# Appendix: The common radial function in the electron–hole equivalence theorem

## A.1 The theorem and its premises

The configurations $l^n$ and $l^{4l+2-n}$ have the same terms and, up to a constant, the same electrostatic matrices. A one-body tensor of spin rank $\kappa$ and orbital rank $k$, not both zero, is multiplied by $(-1)^{\kappa+k+1}$ on passing from one to the other. For a $d$ shell in a cubic field, the matrices of $d^{10-n}$ are therefore those of $d^n$ with $Dq\to-Dq$ and $\zeta\to-\zeta$, and with $\mathbf L$ and $\mathbf S$ unchanged. The theorem rests on three premises.

1. All states are built from one set of $2l+1$ real orthonormal spatial orbitals, the same for both occupations.
2. The Hamiltonian consists of a real spin-free one-body part, a spin–orbit term and the Coulomb repulsion. These operators are the same for both occupations.
3. The orbitals are real spherical harmonics of degree $l$ multiplied by a common radial function.

We keep the first two premises and drop the third, by giving the $t_2$ and $e$ orbitals of an octahedral site different radial functions.

Let $c^\dagger_{i\sigma}$ create an electron in orbital $i$ with spin projection $\sigma/2$, where $\sigma=\pm1$ and angular momenta are in units of $\hbar$. With $E_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}$,

$$
H=\sum_{ij}h_{ij}E_{ij}+V+H_{\rm so},\qquad
V=\tfrac12\sum_{ijpq}(ij|pq)\,\bigl(E_{ij}E_{pq}-\delta_{jp}E_{iq}\bigr). \tag{A1}
$$

Here $(ij|pq)$ is the Coulomb integral between the orbital products $\phi_i\phi_j$ and $\phi_p\phi_q$. For real orbitals $(ij|pq)=(ji|pq)=(pq|ij)$. The term $H_{\rm so}$ is the one-body operator $\xi(r)\,\mathbf l\cdot\mathbf s$, which reduces to $\zeta\,\mathbf l\cdot\mathbf s$ under premise 3.

The matrix $h$ contains the kinetic energy, the attraction to the core and the ligand field. At an octahedral site it has the eigenvalue $h_t$ on the $t_2$ orbitals $yz$, $zx$, $xy$ and the eigenvalue $h_e$ on the $e$ orbitals $z^2$, $x^2-y^2$. We define $\Delta=10Dq=h_e-h_t$ in the orbitals actually used, so that any effect of the radial functions on $h$ is contained in $\Delta$. The parity label $g$ is omitted.

## A.2 Conjugation of one-body operators

Define the conjugation $\mathcal P$ by

$$
\mathcal P\,c^\dagger_{i\sigma}\,\mathcal P^{-1}=\sigma\,c_{i,-\sigma}. \tag{A2}
$$

The substitution preserves the anticommutation relations, so $\mathcal P$ can be taken unitary. It turns the empty shell into the full shell, and states with $n$ electrons into states with $4l+2-n$.

Let $O[w]$ be the one-body operator whose matrix in the spin orbitals is $w$. Inserting (A2) and anticommuting once gives

$$
\mathcal P\,O[w]\,\mathcal P^{-1}=\operatorname{Tr}w-O[\tilde w],\qquad
\tilde w=\sigma_y\,w^{\mathsf T}\sigma_y, \tag{A3}
$$

where $\sigma_y$ is the Pauli matrix and $\operatorname{Tr}$ runs over spin orbitals. The map $w\to\tilde w$ is linear and reverses the order of products. It sends $\mathbf s$ to $-\mathbf s$. It also sends $\mathbf l$ to $-\mathbf l$, because $\mathbf l$ is antisymmetric in a real basis.

The highest component of a double tensor of ranks $\kappa$ and $k$ is proportional to $s_+^\kappa l_+^k$, for which $\tilde w=(-1)^{\kappa+k}w$. The other components follow by commutation with $l_-$ and $s_-$. This preserves the sign, since the reversal of order cancels the sign change of the lowering operator. The trace vanishes unless $\kappa=k=0$, and so for all other ranks

$$
\mathcal P\,O[w^{(\kappa k)}]\,\mathcal P^{-1}=(-1)^{\kappa+k+1}\,O[w^{(\kappa k)}]. \tag{A4}
$$

The operators $\mathbf L$ and $\mathbf S$, with $(\kappa,k)=(0,1)$ and $(1,0)$, are unchanged, so the two configurations have the same terms. The cubic field, with ranks $(0,4)$, and the spin–orbit coupling, with ranks $(1,1)$, change sign.

## A.3 Where the common radial function enters

Equation (A3) gives $\mathcal PE_{ij}\mathcal P^{-1}=2\delta_{ij}-E_{ji}$. Insert this in $V$ and use the symmetry of the integrals. The product of two operators reproduces itself and adds the cross terms $-2\sum(ij|pp)E_{ij}$. The operator in the $\delta_{jp}$ term changes sign, which adds $\sum(ip|pj)E_{ij}$ relative to $V$. The remaining terms are numbers. Altogether,

$$
\mathcal PV\mathcal P^{-1}=V-\sum_{ij}U_{ij}E_{ij}+\operatorname{tr}U,\qquad
U_{ij}=\sum_p\bigl[2(ij|pp)-(ip|pj)\bigr], \tag{A5}
$$

with $\operatorname{tr}$ running over spatial orbitals. The matrix $U$ is the Coulomb and exchange field of the full shell. Premise 3 has not been used in (A5): holes repel one another through the same $V$ as electrons, and they move in the additional one-body field $-U$.

Premise 3 is what makes this field a constant. With a common radial function the orbitals span an irreducible representation of the rotation group, and the Coulomb integrals are invariant under it. Hence $U$ commutes with all rotations, and by Schur's lemma $U_{ij}=U_0\delta_{ij}$. The electrostatic matrix of $l^{4l+2-n}$ then equals that of $l^n$ plus $(2l+1-n)U_0$, which completes the proof of the theorem.

Now let the $t_2$ orbitals have the radial function $R_t$ and the $e$ orbitals the radial function $R_e$. The five orbitals remain orthonormal, because their angular parts are orthogonal. They span two inequivalent irreducible representations of the octahedral group, and Schur's lemma allows $U$ two eigenvalues, $U_t$ and $U_e$. The field of the full shell thus acts as a second cubic ligand field, of strength $\delta U=U_e-U_t$.

The other sign rules survive. The spin–orbit matrix now has two constants, $\zeta_{tt}$ within $t_2$ and $\zeta_{te}$ between $t_2$ and $e$; there is no $e$–$e$ block, since $\mathbf l$ vanishes there. The projectors on $t_2$ and $e$ are real, symmetric and spin-free, so each part still obeys $\tilde w=w$ and has zero trace. Both constants therefore change sign. By the same argument $\mathbf L$, projected on the five orbitals, is unchanged, as is $\mathbf S$. An octahedral rotation acts on real orbitals by a real orthogonal matrix and so transforms $c^\dagger$ and $c$ alike. Consequently $\mathcal P$ preserves the cubic symmetry labels.

Collecting the terms,

$$
\mathcal PH\mathcal P^{-1}=2\operatorname{tr}h+\operatorname{tr}U-\sum_{ij}(h+U)_{ij}E_{ij}+V-H_{\rm so}. \tag{A6}
$$

Up to a constant, the matrices of $d^{10-n}$ are those of $d^n$ with the same $V$ and with

$$
\Delta\to-\Delta-\delta U,\qquad \zeta_{tt}\to-\zeta_{tt},\qquad \zeta_{te}\to-\zeta_{te}. \tag{A7}
$$

This holds for any pair of normalised radial functions with finite integrals. The whole departure from the theorem's substitution rule is carried by the one number $\delta U$.

## A.4 The correction to first order

We take the $e$ radial function to be a dilated copy of the $t_2$ function:

$$
R_t(r)=R(r),\qquad R_e(r)=\lambda^{-3/2}R(r/\lambda),\qquad \lambda=1+\eta. \tag{A8}
$$

The mean radius of an $e$ orbital exceeds that of a $t_2$ orbital by the fraction $\eta$. The multipole expansion writes each $(ij|pq)$ as a sum over $k=0,2,4$ of angular coefficients, which do not depend on $\eta$, times the radial integrals

$$
F^k(ij|pq)=\frac{q_e^2}{4\pi\varepsilon_0}\iint R_i(r_1)R_j(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,R_p(r_2)R_q(r_2)\,r_1^2r_2^2\,dr_1\,dr_2. \tag{A9}
$$

Here $q_e$ is the elementary charge, and $r_<$ and $r_>$ are the lesser and greater of the two radii.

Dilating all four functions divides (A9) by $\lambda$, as the substitution $r\to\lambda r$ shows. The relative change is $-\eta$ to first order. At $\eta=0$ the integral is symmetric in its four positions, so each position contributes one quarter of this change. If $\nu$ of the four orbitals are of type $e$, then

$$
(ij|pq)=\Bigl(1-\frac{\nu\eta}{4}\Bigr)(ij|pq)_0+O(\eta^2), \tag{A10}
$$

where the subscript denotes $\eta=0$. The factor is the same for every $k$ and does not depend on the shape of $R$.

Let $F^k$ denote (A9) with all four functions equal to $R$. The Racah parameters are

$$
A=F^0-\frac{F^4}{9},\qquad B=\frac{F^2}{49}-\frac{5F^4}{441},\qquad C=\frac{5F^4}{63}. \tag{A11}
$$

The angular coefficients give the following Coulomb integrals $J_{ij}=(ii|jj)$ and exchange integrals $K_{ij}=(ij|ij)$ at $\eta=0$.

| Pair of orbitals | $J$ | $K$ |
|---|---|---|
| any orbital with itself | $A+4B+3C$ | $A+4B+3C$ |
| two different $t_2$ orbitals | $A-2B+C$ | $3B+C$ |
| $x^2-y^2$ with $yz$ or $zx$ | $A-2B+C$ | $3B+C$ |
| $x^2-y^2$ with $xy$ | $A+4B+C$ | $C$ |
| $z^2$ with $yz$ or $zx$ | $A+2B+C$ | $B+C$ |
| $z^2$ with $xy$ or $x^2-y^2$ | $A-4B+C$ | $4B+C$ |

By (A10), an entry is multiplied by $1$ for a $t_2$–$t_2$ pair, by $1-\eta/2$ for a $t_2$–$e$ pair and by $1-\eta$ for an $e$–$e$ pair. The diagonal elements of $U$ are $\sum_j(2J_{ij}-K_{ij})$. Summing separately over the two kinds of partner gives

$$
\begin{aligned}
U_t&=(5\mathord{A}-10B+5C)+(1-\tfrac12\eta)(4\mathord{A}-4B+2C),\\
U_e&=(1-\eta)(3\mathord{A}-8B+4C)+(1-\tfrac12\eta)(6\mathord{A}-6B+3C).
\end{aligned} \tag{A12}
$$

At $\eta=0$ both equal $U_0=9\mathord{A}-14B+7C$, as Schur's lemma requires. Their difference is the first correction to the theorem:

$$
\delta U=-\eta\,\bigl(4\mathord{A}-9B+\tfrac92C\bigr)+O(\eta^2). \tag{A13}
$$

Under premise 3 the parameter $A$ adds the same energy to every state of a configuration and drops out of all level spacings. Equation (A13) shows that it enters the relation between the spacings of conjugate configurations once the radial functions differ.

## A.5 The quartets of $d^3$ and $d^7$

The dilation also changes $V$ within each configuration, so $\delta U$ is not yet a difference between level spacings. To obtain one, we set the spin–orbit coupling to zero and work out the quartets to first order in $\eta$.

The ten determinants of $d^3$ with three parallel spins form the terms $^4F$ and $^4P$, which reduce to $^4A_2+{}^4T_2+2\,{}^4T_1$. The antisymmetric product of $yz$ and $zx$ transforms as the $z$ component of $T_1$, and that of the two $e$ orbitals as $A_2$. These products identify one determinant for each state. Its energy is the sum of the orbital energies and of $J-K$ over its three pairs. With $h_t$ as the zero of orbital energy, the results are as follows.

| State | Occupied orbitals | Diagonal energy |
|---|---|---|
| $^4A_2$ | $yz,\ zx,\ xy$ | $3\mathord{A}-15B$ |
| $^4T_2$ | $yz,\ zx,\ x^2-y^2$ | $\Delta+3\mathord{A}-15B-\eta(A-5B)$ |
| $^4T_1(t_2^2e)$ | $yz,\ zx,\ z^2$ | $\Delta+3\mathord{A}-3B-\eta(A+B)$ |
| $^4T_1(t_2e^2)$ | $xy,\ z^2,\ x^2-y^2$ | $2\Delta+3\mathord{A}-12B-2\eta(A-5B)$ |

The states $^4A_2$ and $^4T_2$ occur once each, so their diagonal energies are eigenvalues. The two $^4T_1$ states are coupled. At $\Delta=\eta=0$ one combination of them belongs to $^4F$ and is degenerate with $^4A_2$. Measured from that level, their block has diagonal elements $12B$ and $3B$ and must have zero determinant. Its off-diagonal element is therefore $6B$, with a suitable choice of phase.

The two $^4T_1$ determinants differ by the replacement of $yz,zx$ by $xy,x^2-y^2$. The integrals that couple them contain one $e$ orbital, and (A10) multiplies the element by $1-\eta/4$.

Measure all energies from $^4A_2$, and let $G$ be the energy of $^4T_2$. The $^4T_1$ block becomes

$$
M(G)=\begin{pmatrix}G+12B-6\eta B&6B(1-\eta/4)\\ 6B(1-\eta/4)&2G+3B\end{pmatrix}, \tag{A14}
$$

with eigenvalues

$$
E_\pm=\tfrac12(3G+15B-6\eta B)\pm\tfrac12\sqrt{(G-9B+6\eta B)^2+(12B)^2(1-\eta/4)^2}. \tag{A15}
$$

For $d^3$ we have $G=G_3$, where $G_3=E(^4T_2)-E(^4A_2)$. For $d^7$ the substitution (A7) gives the same expressions with $G=-G_7$, where $G_7=E(^4A_2)-E(^4T_2)$. The two gaps are

$$
G_3=\Delta-\eta(A-5B),\qquad G_7=\Delta-\eta\bigl(3\mathord{A}-4B+\tfrac92C\bigr). \tag{A16}
$$

Under premise 3 both equal $10Dq$. Without it they differ by

$$
\boxed{\,G_7-G_3=-\eta\,\bigl(2\mathord{A}+B+\tfrac92C\bigr)+O(\eta^2)\,} \tag{A17}
$$

The coefficient of $A$ can be confirmed by counting pairs. This parameter enters $(ij|pq)_0$ as $A\delta_{ij}\delta_{pq}$, and each $e$ electron in a pair lowers that pair's energy by $\eta A/2$. Among $n$ electrons, each belongs to $n-1$ pairs. With $n_e$ electrons in $e$ orbitals, the part of $V$ proportional to $A$ is thus

$$
V_A=\tfrac12A\,\bigl[n(n-1)-\eta\,(n-1)\,n_e\bigr]. \tag{A18}
$$

It changes the splitting by $-(n-1)\eta A/2$, which is $-\eta A$ for $d^3$ and $-3\eta A$ for $d^7$. The four additional electrons of $d^7$ account for the term $-2\eta A$ in (A17).

Once $G$ is given, $A$ and $C$ no longer appear in (A14). At fixed $G$, the matrix differs from its $\eta=0$ form by $\eta B$ times a matrix with eigenvalues $-3\pm\tfrac32\sqrt5$. By Weyl's inequality, neither $^4T_1$ level moves by more than

$$
\bigl(3+\tfrac32\sqrt5\bigr)\,|\eta|\,B. \tag{A19}
$$

The trace of (A14) defines an apparent Racah parameter,

$$
B_{\rm app}=\frac{E_++E_--3G}{15}=B\Bigl(1-\frac{2\eta}{5}\Bigr). \tag{A20}
$$

The combination $E_++E_--3G$ is independent of $\Delta$ for any radial functions, because the two $^4T_1$ determinants together contain three $e$ electrons and the $^4T_2$ determinant contains one. By (A7), $B_{\rm app}$ is therefore the same for $d^3$ and $d^7$ to all orders in $\eta$.

## A.6 Size of the correction for Cr³⁺ and Co²⁺

Consider Cr³⁺ ($d^3$) and Co²⁺ ($d^7$) as substitutional ions on an octahedral cation site of a model gate oxide. In keeping with premises 1 and 2, both are given the same orbitals and the same $h$. The names of the ions fix the occupations, and all numbers below are results of the model.

We assume the Slater-type radial function

$$
R(r)=\sqrt{\frac{(2\alpha)^7}{6!}}\;r^2e^{-\alpha r}
$$

with an assumed exponent $\alpha$ = 50 nm⁻¹. We also assume a splitting $\Delta$ = 2 eV and a dilation $\eta$ = 0.01.

In each of the two regions of (A9), put $r_<=x\,r_>$ and integrate over $r_>$. The result is

$$
F^k(ij|pq)=2\binom{12}{6}\frac{q_e^2\alpha}{4\pi\varepsilon_0}\,\lambda^{-7\nu/2}\int_0^1x^{6+k}\left[\frac1{(ux+v)^{13}}+\frac1{(vx+u)^{13}}\right]dx. \tag{A21}
$$

Here $2\alpha u$ and $2\alpha v$ are the decay constants of the two radial products. Each of $u$ and $v$ equals $1$ for a $tt$ product, $(1+1/\lambda)/2$ for a $te$ product and $1/\lambda$ for an $ee$ product.

With all four functions equal to $R$, this gives $F^0$ = 18.59 eV, $F^2$ = 9.81 eV and $F^4$ = 6.40 eV. The Racah parameters are $A$ = 17.87 eV, $B$ = 0.128 eV and $C$ = 0.508 eV. From (A13), $\delta U$ = −0.726 eV.

Equations (A15) and (A16) give the quartet levels below. They are in eV, measured from the $^4A_2$ level of the same ion, and all columns have the same $\Delta$.

| Level | Cr³⁺, $\eta=0$ | Cr³⁺, $\eta$ = 0.01 | Co²⁺, $\eta=0$ | Co²⁺, $\eta$ = 0.01 |
|---|---|---|---|---|
| $^4T_2$ | 2.000 | 1.828 | -2.000 | -1.446 |
| lower $^4T_1$ | 3.081 | 2.858 | -3.793 | -2.718 |
| upper $^4T_1$ | 4.834 | 4.533 | -0.291 | 0.287 |

The two gaps that the theorem makes equal now differ by $G_7-G_3$ = −0.382 eV, and their ratio is $G_7/G_3$ = 0.791. A difference of 1.0% between the orbital radii has produced a difference between the gaps of 19.1% of $\Delta$. The amplification factor is $(2\mathord{A}+B+\tfrac92C)/\Delta$ = 19.1, so the first-order correction reaches one tenth of $\Delta$ at $\eta$ = 0.0052.

The term in $A$ supplies 93.7% of the correction, and the terms in $B$ and $C$ together supply 24.1 meV of its magnitude. The changes that cannot be absorbed into $G$ are smaller still. The bound (A19) is 8.11 meV, and $B_{\rm app}$ lies 0.40% below $B$ in both ions.

## A.7 The remainder beyond first order

Equation (A21) allows the same sums to be taken without expanding in $\eta$. Let $A_J,B_J,C_J$ be the combinations (A11) formed from $F^k(tt|ee)$, and let $B_K,C_K$ be those formed from $F^k(te|te)$. The first set gives the $t_2$–$e$ Coulomb integrals and the second the $t_2$–$e$ exchange integrals. The $e$–$e$ integrals are their undilated values divided by $\lambda$. The table of $J$ and $K$ then yields

$$
\begin{aligned}
\delta U&=\frac{3\mathord{A}-8B+4C}{\lambda}-(5\mathord{A}-10B+5C)+2(A_J+C_J)-(2B_K+C_K),\\
G_3-\Delta&=2\bigl[(A_J-2B_J+C_J)-(3B_K+C_K)-(A-5B)\bigr].
\end{aligned} \tag{A22}
$$

Since $G_3-\Delta$ does not depend on $\Delta$, the substitution (A7) gives $G_7-G_3=\delta U-2(G_3-\Delta)$. Hence

$$
G_7-G_3=\frac{3\mathord{A}-8B+4C}{\lambda}-(A+10B+5C)-2(A_J-4B_J+C_J)+10B_K+3C_K. \tag{A23}
$$

This vanishes at $\lambda=1$, and its term linear in $\eta$ is (A17). The table compares the two expressions for three assumed dilations.

| $\eta$ | First order (A17), eV | All orders (A23), eV | Excess of the first-order magnitude |
|---|---|---|---|
| 0.002 | -0.0763 | -0.0761 | 0.25% |
| 0.01 | -0.3816 | -0.3769 | 1.3% |
| 0.05 | -1.9081 | -1.7945 | 6.3% |

At $\eta$ = 0.01 the terms beyond first order amount to 4.7 meV, against a first-order correction of magnitude 382 meV. Under premises 1 and 2, with octahedral symmetry and the dilation (A8), the model Co²⁺ matrices follow from the model Cr³⁺ matrices by reversing the spin–orbit constants and replacing $Dq$ by $-Dq-\delta U/10$. To first order the added term $-\delta U/10$ is 72.6 meV, for $Dq$ = 200 meV.

The plot below shows the gaps $G_3$ of Cr³⁺ and $G_7$ of Co²⁺ against $\eta$ at fixed $\Delta$ = 2 eV and $\alpha$ = 50 nm⁻¹, to first order from (A16) and to all orders from (A22) and (A23). Both gaps start from the theorem's common value $\Delta$, but $G_7$ falls about three times as fast as $G_3$, as the counting of pairs in (A18) suggests. Up to $\eta$ = 0.05, the terms beyond first order remain small compared with the separation of the two gaps.

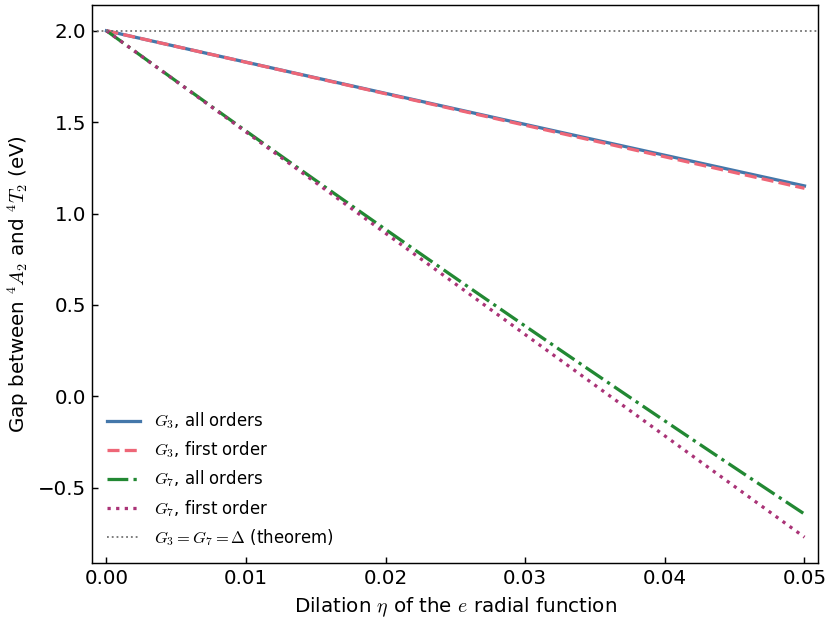

